Dear Ines,

Our model array of magnetic tunnel junctions runs at 125 °C, where its voltage acceleration factor is assumed larger than at 25 °C. All cells receive the same write command, but the voltage across the barrier varies from cell to cell. The question is this: **how does the fraction of early failures respond, in sign and size, to each of these changes, made one at a time?**

1. The voltage spread is doubled.
2. The acceleration factor returns to its smaller value at 25 °C, with the lifetime at the mean voltage held fixed.
3. The acceleration factor changes as in 2, but the lifetime at a higher stress voltage is held fixed.
4. The Weibull slope is raised.
5. The mean barrier voltage is lowered.

## The model and its tail

Logarithms are natural, $V$ is the magnitude of the barrier voltage, and $t$ is the accumulated time under voltage. Each cell keeps its own $V$ in every pulse. Cells at the same $V$ fail according to a Weibull law,

$$F(t|V)=1-\exp\left[-\left(\frac{t}{t_{63}(V)}\right)^{\beta}\right],\qquad t_{63}(V)=\tau\,e^{-\gamma(V-V_0)} .$$

Here $V_0$ is the mean voltage and $\tau=t_{63}(V_0)$. The voltages are Gaussian, $V=V_0+sz$, with $z$ a standard normal variable, and $\beta$ and $\gamma$ are common to all cells. The exponential lifetime law is taken to hold over the whole Gaussian.

With $F_0=(t/\tau)^\beta$ and $a=\beta\gamma s$, a cell at $z$ fails with probability $1-e^{-x}$, where $x=F_0e^{az}$. For $y\ge 0$ we have $1-y\le e^{-y}\le 1$. Integration from $0$ to $x$ gives

$$x-\tfrac12x^2\le 1-e^{-x}\le x .$$

The averages over cells follow from completing the square, $kz-z^2/2=k^2/2-(z-k)^2/2$, so that $\langle e^{kz}\rangle=e^{k^2/2}$. Taking $k=a$ and $k=2a$, we find for the failed fraction $F$ of the array

$$F_0e^{a^2/2}(1-\delta)\le F\le F_0e^{a^2/2},\qquad \delta=\tfrac12F_0e^{3a^2/2}.$$

For $\delta\ll1$ this is the low-failure tail

$$F\simeq\left(\frac t\tau\right)^{\beta}M,\qquad M=\exp\left(\frac{\beta^2\gamma^2s^2}{2}\right).$$

The factor $M$ is the enhancement caused by the voltage spread. The completed square also says which cells fail early: in the tail their voltages are Gaussian with the same standard deviation $s$, but centred at $V_0+\beta\gamma s^2$. I call $\beta\gamma s^2$ the offset of the early failures.

For the baseline I assume $\beta=$ 1.5, $\gamma=$ 40 V⁻¹, $s=$ 20 mV and $\tau=$ 10⁵ s. The exposure is 10⁹ pulses of 10 ns each, so $t=$ 10 s. The results are the model's:

- without spread, $F_0=$ 1.00 × 10⁻⁶;
- the enhancement is $M=$ 2.05;
- the failed fraction is $F=$ 2.05 × 10⁻⁶;
- the early failures are offset by 24 mV.

The baseline has $\delta=$ 4.3 × 10⁻⁶. Among the baseline and the five changed states, the doubled spread has the largest value, $\delta=$ 0.0028. The tail formula therefore serves all of them at that accuracy or better. Below, $R$ is the changed failed fraction divided by the baseline one, and a prime marks a changed parameter.

## Change 1: double the spread

**Reasoning.** Pair a cell at $+z$ with one at $-z$. In the tail their mean failure probability is $F_0\cosh(az)$. The weak cell adds more than the strong cell saves, and the imbalance grows with $a$. More spread therefore means more early failures, although the mean voltage has not moved. Since $\ln M$ is quadratic in $s$, doubling the spread turns $M$ into $M^4$, and the failed fraction rises by $M^3$.

**Calculation.** With $s'=$ 40 mV,

$$R_1=\exp\left(\tfrac32\beta^2\gamma^2s^2\right),$$

which is 8.67. The enhancement itself becomes 17.8.

The same change can be read as lost lifetime. Solving the tail formula for the time at a fixed failed fraction gives $t=\tau F^{1/\beta}e^{-\beta\gamma^2s^2/2}$. At the baseline failed fraction, the permitted exposure is multiplied by $e^{-3\beta\gamma^2s^2/2}=$ 0.237.

## Change 2: smaller acceleration factor, lifetime fixed at the mean

**Reasoning.** On a plot of $\ln t_{63}$ against $V$, a smaller $\gamma$ makes the falling line flatter. The line turns about the point that is held fixed, here at $V_0$. Cells above this pivot gain lifetime and cells below it lose lifetime. The early failures are centred above $V_0$, so their number should fall. The exponent $\ln M$ scales as $\gamma^2$.

**Calculation.** I assume $\gamma'=$ 30 V⁻¹ at 25 °C. The exponent shrinks to $9/16$ of its baseline value, the enhancement becomes 1.50, and

$$R_2=\exp\left[-\tfrac12\beta^2s^2(\gamma^2-\gamma'^2)\right],$$

which is 0.730. Read backwards, the larger hot value of $\gamma$ multiplies early failures by 1.37 at equal $\tau$.

## Change 3: the same change, lifetime fixed at a stress voltage

**Reasoning.** Now hold $t_{63}$ fixed at $V_0+\Delta$, with $\Delta=$ 100 mV. The pivot lies above the centre of the early failures. Flattening the line about this pivot shortens the life of every cell below it, so the response should change sign: early failures become more numerous.

The tail formula makes the rule precise. With $\tau=t_{63}(V_0+\Delta)\,e^{\gamma\Delta}$,

$$\frac{\partial\ln F}{\partial\gamma}=\beta\left(\beta\gamma s^2-\Delta\right).$$

The sign is set by whether the offset of the early failures exceeds the offset of the pivot.

**Calculation.** For the finite change,

$$R_3=\exp\left[\beta(\gamma-\gamma')\Delta-\tfrac12\beta^2s^2(\gamma^2-\gamma'^2)\right],$$

which is 3.27. The first term is the loss of lifetime at the mean voltage; the second is the smaller enhancement already found in change 2. They cancel at

$$\Delta_*=\tfrac12\beta s^2(\gamma+\gamma'),$$

or 21 mV. This is midway between the offsets of the early failures before and after the change.

At which pivot does a smaller acceleration factor stop reducing early failures and start adding to them? The plot shows $R_3$ against the pivot offset $\Delta$ for $\gamma$ lowered from 40 to 30 V⁻¹, with $\beta=$ 1.5 and $s=$ 20 mV held fixed. The curve starts below one at $\Delta=0$, which is change 2, crosses one at $\Delta_*$, and climbs to the value of change 3 at 100 mV.

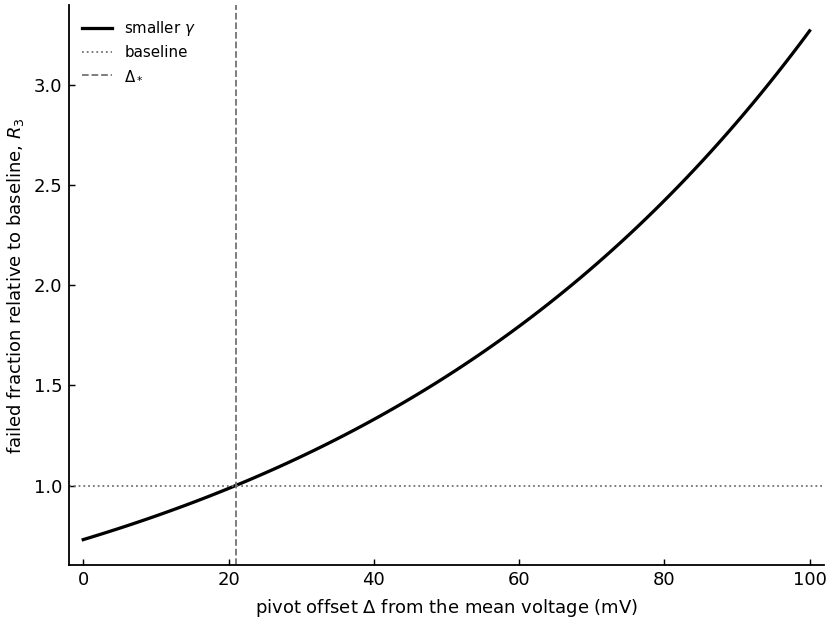

Changes 2 and 3 alter $\gamma$ alone about a stated pivot. If cooling also multiplies $t_{63}(V)$ by a factor $r$ at every voltage, $F$ acquires the further factor $r^{-\beta}$. The response to temperature thus needs both $\gamma$ and the lifetime at the pivot.

## Change 4: steeper Weibull slope

**Reasoning.** Two effects compete. Because $t<\tau$, a larger $\beta$ lowers $F_0=(t/\tau)^\beta$. It also raises $M$, since failure becomes more sensitive to a cell's lifetime and hence to its voltage. The balance is

$$\frac{\partial\ln F}{\partial\beta}=-\ln\frac{\tau}{t}+\beta\gamma^2s^2 .$$

The tail condition decides the sign. If $\delta<1/2$, then $F_0e^{3a^2/2}<1$, which is the same as $\ln(\tau/t)>\tfrac32\beta\gamma^2s^2$. The derivative is then negative. If this inequality holds at the larger slope, it also holds at every smaller positive slope, so the whole step lowers the failed fraction.

**Calculation.** For an assumed $\beta'=$ 2, the enhancement rises from 2.05 to 3.60, while $F_0$ falls to 1.00 × 10⁻⁸. Together,

$$R_4=\left(\frac t\tau\right)^{\beta'-\beta}\exp\left[\tfrac12\gamma^2s^2(\beta'^2-\beta^2)\right],$$

which is 0.0175. A larger enhancement factor here accompanies a smaller failed fraction.

## Change 5: lower mean voltage

**Reasoning.** Lowering every barrier voltage by $u$ at unchanged spread raises every cell's log lifetime by $\gamma u$. Early failures must become fewer. The cells keep their distances from the mean, so $M$ stays the same and the whole effect enters through $\tau$.

**Calculation.** For $u=$ 20 mV,

$$R_5=e^{-\beta\gamma u},$$

which is 0.301. The reduction that brings $F$ back to the spread-free value $F_0$ satisfies $\beta\gamma u_*=\ln M$, hence

$$u_*=\tfrac12\beta\gamma s^2,$$

or 12 mV. This is half the offset of the early failures. The chosen reduction exceeds it, so the array ends below the failed fraction that it would have had at the original mean voltage without any spread.

## The answers together

| Change from the hot baseline | Early failures | $R$ |
|---|---|---|
| Spread doubled | more | 8.67 |
| Smaller $\gamma$, pivot at the mean | fewer | 0.730 |
| Smaller $\gamma$, pivot at the stress voltage | more | 3.27 |
| Steeper Weibull slope | fewer | 0.0175 |
| Lower mean voltage | fewer | 0.301 |

The second and third rows contain the same change of $\gamma$. Their opposite signs come from the voltage at which the lifetime is held fixed.

Jonas